# Sectors, wedges and the hemisphere: limits and scaling

**Student:** Why solve each shape separately? Doesn't dimensional analysis fix the energies?

**Lecturer:** It fixes their scale. Take independent nonrelativistic electrons with zero potential inside, $\psi=0$ on the walls and finite kinetic energy. Then $-\nabla^2\psi=k^2\psi$, and the radius $R$ supplies the energy unit:

$$E=\varepsilon z^2,\qquad \varepsilon=\frac{\hbar^2}{2m_eR^2},\qquad z=kR.$$

At fixed shape every level scales as $R^{-2}$, without a crossover. For a sector $0<\phi<\alpha\le2\pi$, separation in polar coordinates gives

$$\psi=J_\nu(kr)\sin\nu\phi,\qquad \nu=\frac{p\pi}{\alpha},\quad p=1,2,\dots,$$

with $z$ a positive zero of $J_\nu$. For integer $\pi/\alpha$ these are the disc states odd about both edges.

**Student:** You dropped the second Bessel solution, which is normalizable for $\nu<1$.

**Lecturer:** It grows as $r^{-\nu}$, so its kinetic integral $\int_0 r^{-2\nu-1}dr$ diverges. The regular solution is

$$J_\nu(kr)\propto r^\nu\left[1-\frac{(kr)^2}{4(\nu+1)}+\dots\right].$$

The ground state, $p=1$, therefore behaves as $r^{\pi/\alpha}$. Its gradient at the corner vanishes for $\alpha<\pi$ and diverges for $\alpha>\pi$, with finite kinetic energy.

**Student:** At $\alpha=2\pi$ the wall has no area. I expect the full disc's ground level, $z$ = 2.405.

**Lecturer:** The slit still forces a node. Now $\nu=1/2$ and $J_{1/2}(z)\propto\sin z/\sqrt z$, so $z=\pi$, and the energy is 1.71 times the disc's. For the correction, put $x=r/R$ and $u=\sqrt x\,J_\nu(zx)$:

$$-u''+\frac{\nu^2-1/4}{x^2}\,u=z^2u,\qquad u(0)=u(1)=0.$$

First-order perturbation theory about $u=\sqrt2\sin\pi x$ uses $\langle x^{-2}\rangle=2\pi\,\mathrm{Si}(2\pi)$, where Si is the sine integral. For $\alpha=2\pi-\delta$ with $\delta\ll1$, we have $\nu^2-1/4\approx\delta/4\pi$, hence

$$z\approx\pi+\frac{\mathrm{Si}(2\pi)}{4\pi}\,\delta .$$

At 350° this gives 3.1613, against the Bessel zero 3.1618.

**Student:** Then a narrow sector is surely a channel of width $\alpha R$, with $z=\pi/\alpha$.

**Lecturer:** That is the leading term. For $\nu\gg1$ the centrifugal barrier presses the state against the rim. With $s=1-x$ the barrier is approximately $\nu^2(1+2s+3s^2+\dots)$. Keeping the linear term gives Airy's equation, solved by $u=\mathrm{Ai}(s/w-a)$. Here $w=(2\nu^2)^{-1/3}$, and $-a$ is the first zero of Ai, with $a$ = 2.338. Thus $z^2\approx\nu^2+a/w^2$. The quadratic term adds order $\nu^2w^2\sim\nu^{2/3}$, so

$$z=\nu+a\left(\frac{\nu}{2}\right)^{1/3}+O(\nu^{-1/3}).$$

At 10° your channel gives 18.0, these two terms give 22.9, and the Bessel zero is 23.3. Define the crossover by equality of the two terms: $\nu=\sqrt{a^3/2}$, or $\alpha$ = 71.2°.

The exact ground-state $z$, plotted against $\alpha$ with our three approximations, falls steadily as the sector opens, but only to $\pi$, still above the full disc's 2.405. The expansion about the slit meets it at the wide end, and the two-term form approaches it from below at the narrow end. Your channel lies lower still and gives only 0.44 of the exact $z$ at the crossover.

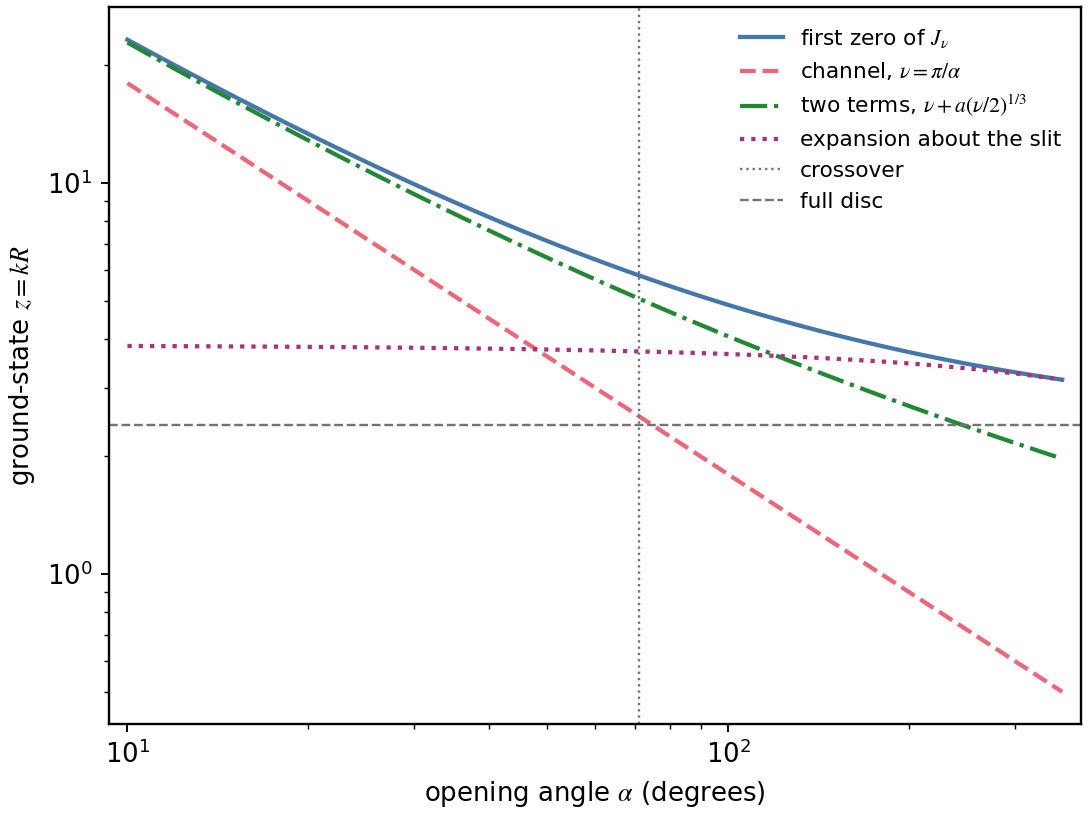

**Student:** Does any of this survive in three dimensions?

**Lecturer:** A prism of height $H$ on the sector has ground energy $\varepsilon[z^2+(\pi R/H)^2]$. The axial term is the correction for $H\gg\pi R/z$ and dominates for $H\ll\pi R/z$.

For a spherical wedge of opening $\alpha$, take spherical coordinates about its edge and set $\mu=\pi/\alpha$. The function $(r\sin\theta)^\mu\sin\mu\phi$ is harmonic and homogeneous of degree $\mu$, so its angular part has eigenvalue $\mu(\mu+1)$. The nodeless state is then

$$\psi=r^{-1/2}J_{\mu+1/2}(kr)\,\sin^\mu\theta\,\sin\mu\phi .$$

The Bessel order has risen by $1/2$. At $\alpha=\pi$, the hemisphere, $J_{3/2}(z)=0$ means $\tan z=z$, so $z$ = 4.493.

**Student:** But a hemisphere cannot keep half of $2l+1$ sphere states.

**Lecturer:** It keeps $l$. Turn the polar axis normal to the flat face. Continued oddly through that face, each state becomes a sphere state, built from $r^{-1/2}J_{l+1/2}(kr)Y_{lm}$. Reflection multiplies $Y_{lm}$ by $(-1)^{l+m}$, so $l+m$ must be odd: $m=-l+1,-l+3,\dots,l-1$. The s levels disappear.

**Student:** What does that predict for a supported sodium cluster?

**Lecturer:** Model it as a hard-wall hemisphere of $N$ atoms, each giving one free electron, with the support as the flat wall. Give each electron the volume $4\pi r_s^3/3$, with an assumed $r_s$ = 0.21 nm. Then $R=r_s(2N)^{1/3}$. With spin, each level holds $2l$ electrons. Label levels by radial number and $l$, and let $\Delta$ be the gap to the next level at that $R$:

| Last filled level | $z$ | Closure $N$ | $R$ (nm) | $\Delta$ (eV) |
|---|---|---|---|---|
| 1p | 4.493 | 2 | 0.333 | 4.47 |
| 1d | 5.763 | 6 | 0.481 | 2.57 |
| 1f | 6.988 | 12 | 0.606 | 1.13 |
| 2p | 7.725 | 14 | 0.638 | 0.682 |

Next come 1g at $z$ = 8.183 and 2d at 9.095. The model's smallest tabulated gap, at $N=14$, is 26 times $k_BT$ at 300 K.

**Student:** Yet $\varepsilon\propto N^{-2/3}$. Doesn't the Fermi energy vanish for large clusters?

**Lecturer:** The occupied $z$ grows to compensate. For $z\gg1$, Weyl's law gives the smoothed number of hard-wall orbitals as $Vk^3/6\pi^2-Sk^2/16\pi$. With volume $V=2\pi R^3/3$, surface $S=3\pi R^2$ and spin,

$$N\approx\frac{2z^3}{9\pi}-\frac{3z^2}{8}.$$

Inverting gives $z\approx z_0+9\pi/16$, where $z_0=(9\pi N/2)^{1/3}$. The smoothed Fermi energy is therefore

$$E_F\approx E_\infty\left[1+\left(\frac{N_*}{N}\right)^{1/3}\right],\qquad E_\infty=\frac{\hbar^2}{2m_er_s^2}\left(\frac{9\pi}{4}\right)^{2/3},\qquad N_*=\left(\frac{9\pi}{16}\right)^2 .$$

In our model $E_\infty$ = 3.18 eV. The surface term equals the bulk term at the crossover $N_*$ = 3.12 and falls to a tenth of it at $N$ = 3100, whatever $r_s$ is. At the small end the discrete levels put the highest occupied energy at 2.18 times $E_\infty$ for $N=2$ and 1.76 times $E_\infty$ for $N=14$.